# Bottom-up filling of a via: the shortest fill time from two currents and a charge

A through-silicon via of diameter 5 µm and depth $L$ = 50 µm is plated with copper from the bottom up. Its cross-section is $A$, and its unfilled depth $x$ falls from $L$ to $0$. The aim is to infer the transport parameters from electrical readings, and from them the shortest fill time and the gain from ramping the current. At each pause, answer before reading on.

## Premises

1. The sidewalls and the wafer surface are inert. The flat bottom grows as pore-free metal of molar volume $\Omega$.
2. Each deposited ion takes $z$ electrons, with $z$ = 2 assumed, and no other reaction carries current. The deposition current, counted positive, is $I=zFAJ$, where $F$ is the Faraday constant and $J$ the downward molar flux in the via.
3. Ions move by diffusion with a constant coefficient $D$. The concentration profile is one-dimensional in the via and steady at each instant; storage of ions in the liquid and motion of the liquid in the via are left out.
4. The bath has concentration $c_0$ and the via mouth $c_m$. The external diffusion layer has a constant equivalent thickness $\delta>0$, defined by $J=D(c_0-c_m)/\delta$. Any lateral spreading outside the mouth is thus contained in $\delta$.
5. The one restriction on the current is that the concentration $c_b$ at the bottom cannot be negative.

## The data

The bath has $c_0$ = 800 mol/m³. The limiting current, at which $c_b=0$, is read at three unfilled depths, and the charge for a complete fill is recorded. These values per via are made for the exercise, so the parameters inferred from them belong to the model.

| Reading | Value | Relative standard error |
|---|---|---|
| $I_1$, at $x=L$ | 25.3 nA | $\sigma_I$ = 2 % |
| $I_2$, at $x=\ell$ = 10 µm | 75.5 nA | $\sigma_I$ |
| $I_3$, at $x=L/2$ | 43.7 nA | $\sigma_I$ |
| $Q$, charge for the fill | 26.7 µC | $\sigma_Q$ = 1 % |

The errors are independent and have zero mean. The lengths and $c_0$ are taken as error-free. The unknowns are $\Omega$, $D$ and $\delta$; the reading $I_3$ is held back as a check.

## Step 1: the limiting current

> **Predict.** Does the limiting current rise or fall as the via fills? Which function of it is linear in $x$?

The same flux crosses the external layer and the unfilled via, so $c_0-c_m=J\delta/D$ and $c_m-c_b=Jx/D$. Adding these gives $J=D(c_0-c_b)/(x+\delta)$. With $c_b=0$,

$$I_{\lim}(x)=\frac{zFADc_0}{x+\delta}.\tag{1}$$

The limit rises as the path shortens, and its reciprocal is linear in $x$.

## Step 2: the fastest fill

> **Predict.** Which quantity has a rate of decrease with a bound that is independent of $x$?

The bottom rises according to $dx/dt=-\Omega J$. Hence, for any current schedule,

$$-\frac{d}{dt}\frac{(x+\delta)^2}{2}=\Omega D(c_0-c_b)\le\Omega Dc_0 .$$

During a complete fill, $(x+\delta)^2/2$ falls by $L^2/2+\delta L$. The fill therefore takes at least

$$t_{\min}=\frac{L^2/2+\delta L}{\Omega Dc_0}.\tag{2}$$

Equality requires $c_b=0$ throughout. Then $(x+\delta)^2=(L+\delta)^2-2\Omega Dc_0t$, and (1) gives the fastest ramp:

$$I(t)=I_{\lim}(L)\left[1-\frac{2\Omega Dc_0\,t}{(L+\delta)^2}\right]^{-1/2}.$$

## Step 3: the gain over a constant current

> **Predict.** Can ramping save an arbitrarily large factor in a very deep via?

A constant current has to respect (1) at every depth, so it cannot exceed the initial limit $I_{\lim}(L)$. The fill needs the charge $Q=zFAL/\Omega$, and thus at least the time

$$t_c=\frac{Q}{I_{\lim}(L)}=\frac{L(L+\delta)}{\Omega Dc_0}.$$

The gain from ramping is

$$G=\frac{t_c}{t_{\min}}=1+\frac{L}{L+2\delta}.\tag{3}$$

It lies between 1 and 2 and approaches 2 as $\delta/L\to0$. If the ramp follows a fixed fraction of $I_{\lim}(x)$ and the constant current is the same fraction of $I_{\lim}(L)$, both times are divided by that fraction and $G$ is unchanged.

## Step 4: inverting the data

> **Predict.** Which combination of readings isolates $\delta$?

In the ratio $r=I_2/I_1=(L+\delta)/(\ell+\delta)$ the prefactor of (1) cancels. In the difference $1/I_1-1/I_2$, it is $\delta$ that cancels. Together with the charge,

$$\delta=\frac{L-r\ell}{r-1},\qquad D=\frac{L-\ell}{zFAc_0\,(1/I_1-1/I_2)},\qquad \Omega=\frac{zFAL}{Q}.$$

The readings give $r$ = 2.98, and so $\delta$ = 10.2 µm, $D$ = 502 µm²/s and $\Omega$ = 7.10 cm³/mol. The fastest ramp runs from 25.3 nA to $I_1(L+\delta)/\delta$ = 150 nA.

Comparing (1) with (2) shows that $t_{\min}=Q/I_{\lim}(L/2)$. Since $1/I_{\lim}$ is linear in $x$, its value at half depth follows by interpolation:

$$t_{\min}=Q\left(\frac{w}{I_1}+\frac{1-w}{I_2}\right),\qquad w=\frac{L/2-\ell}{L-\ell}.\tag{4}$$

Likewise $t_c=Q/I_1$. Neither $A$ nor $c_0$ appears in these forms, so a wrong value of either would shift the inferred $D$ but leave both times and $G$ unchanged.

## Step 5: carrying the errors through

> **Predict.** Rank $\delta$, $D$ and $t_{\min}$ by relative error. Must the fill time be as uncertain as the parameters in (2)?

Let $\varepsilon_1$, $\varepsilon_2$ and $\varepsilon_Q$ be the relative errors of $I_1$, $I_2$ and $Q$, and work to first order in them. From $\delta=(L-\ell)/(r-1)-\ell$ we have $d\delta/dr=-(L-\ell)/(r-1)^2$. With $\Delta r=r(\varepsilon_2-\varepsilon_1)$ and $r-1=(L-\ell)/(\ell+\delta)$,

$$\Delta\delta=\frac{(L+\delta)(\ell+\delta)}{L-\ell}\,(\varepsilon_1-\varepsilon_2).$$

Since $\Delta(1/I_i)=-\varepsilon_i/I_i$ and $1/I_{\lim}$ is proportional to $x+\delta$,

$$\frac{\Delta D}{D}=\frac{(L+\delta)\varepsilon_1-(\ell+\delta)\varepsilon_2}{L-\ell},\qquad \frac{\Delta\Omega}{\Omega}=-\varepsilon_Q .$$

The errors of $\delta$ and $D$ both grow as $1/(L-\ell)$ when the two depths approach each other.

The first term of (4) makes up the share $p=wQ/(I_1t_{\min})=wG$ = 0.642 of the sum. Therefore

$$\frac{\Delta t_{\min}}{t_{\min}}=\varepsilon_Q-p\,\varepsilon_1-(1-p)\,\varepsilon_2,\qquad \frac{\Delta t_c}{t_c}=\varepsilon_Q-\varepsilon_1 .$$

Subtracting the first from the second removes the error of the charge:

$$\frac{\Delta G}{G}=(1-p)(\varepsilon_2-\varepsilon_1).$$

The variances of independent terms add. For example, the relative standard error of $t_{\min}$ is $\sqrt{\sigma_Q^2+[p^2+(1-p)^2]\sigma_I^2}$. Applying this rule to each line gives:

| Quantity | Value and standard error | Relative standard error |
|---|---|---|
| $\delta$ | 10.2 ± 0.9 µm | 8.4 % |
| $D$ | 502 ± 16 µm²/s | 3.2 % |
| $\Omega$ | 7.10 ± 0.07 cm³/mol | 1.0 % |
| $t_{\min}$ | 617 ± 11 s | 1.8 % |
| $t_c$ | 1055 ± 24 s | 2.2 % |
| $G$ | 1.71 ± 0.02 | 1.0 % |

In relative terms, $t_{\min}$ is better determined than $D$, and $D$ better than $\delta$.

> **Predict.** Inserting the errors of $\delta$, $D$ and $\Omega$ into (2) as if they were independent gives 4.1 %. What is missing?

The variation of (2) is

$$\frac{\Delta t_{\min}}{t_{\min}}=\frac{\Delta\delta}{L/2+\delta}-\frac{\Delta D}{D}-\frac{\Delta\Omega}{\Omega}.$$

A high reading of $I_1$ raises both $\delta$ and $D$, and a high reading of $I_2$ lowers both. Their errors have the positive covariance

$$C=\left\langle\Delta\delta\,\frac{\Delta D}{D}\right\rangle=\frac{(L+\delta)(\ell+\delta)(L+\ell+2\delta)}{(L-\ell)^2}\,\sigma_I^2 .$$

They enter with opposite signs, so the relative variance contains the further term $-2C/(L/2+\delta)$. Including it restores 1.8 %.

## Step 6: the reading held back

> **Predict.** What should $I_3$ be, and how far may it deviate?

The model predicts $I_{\lim}(L/2)=Q/t_{\min}$ = 43.3 nA. By (4), this prediction has the relative error $p\,\varepsilon_1+(1-p)\,\varepsilon_2$. The reading $I_3$ has an independent error of its own, so their relative difference has the standard error $\sigma_I\sqrt{1+p^2+(1-p)^2}$ = 2.5 %. The actual difference is 0.95 %, less than one standard error.

The straight line $Q/I_{\lim}(x)$, fixed by $I_1$ and $I_2$ with $Q$ = 26.7 µC, passes close to the held-back point at half depth. The time for a fill is the average of $Q/I$ over the unfilled depth $x$, so the fastest ramp, which follows this line from right to left, takes its midpoint value $t_{\min}$ = 617 s. The best constant current stays at the starting height of the line and takes $t_c$ = 1055 s.

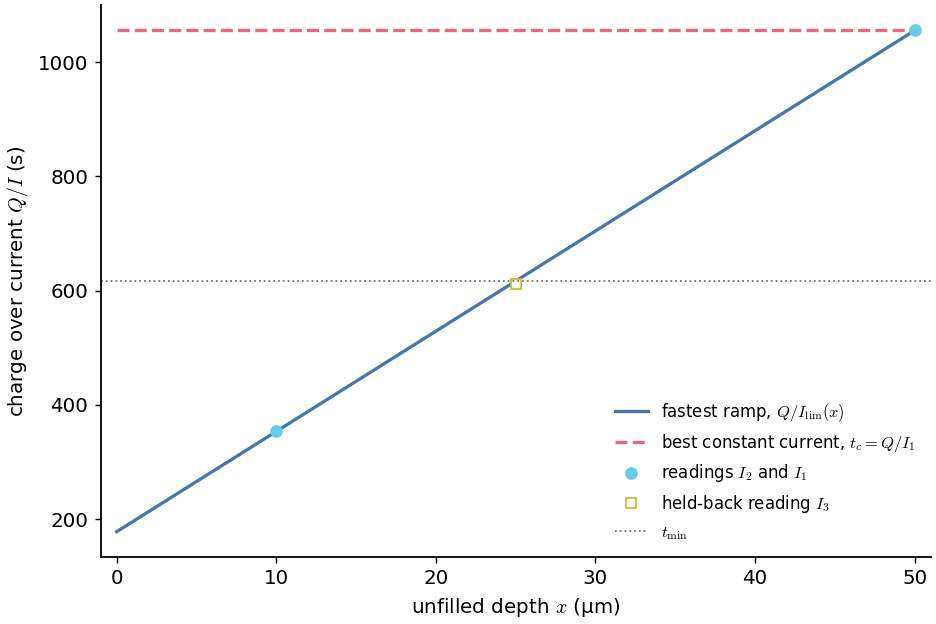

The held-back reading is therefore consistent with (1). Under the five premises, the via fills in no less than 617 ± 11 s, and ramping is faster than the best constant current by a factor of 1.71 ± 0.02.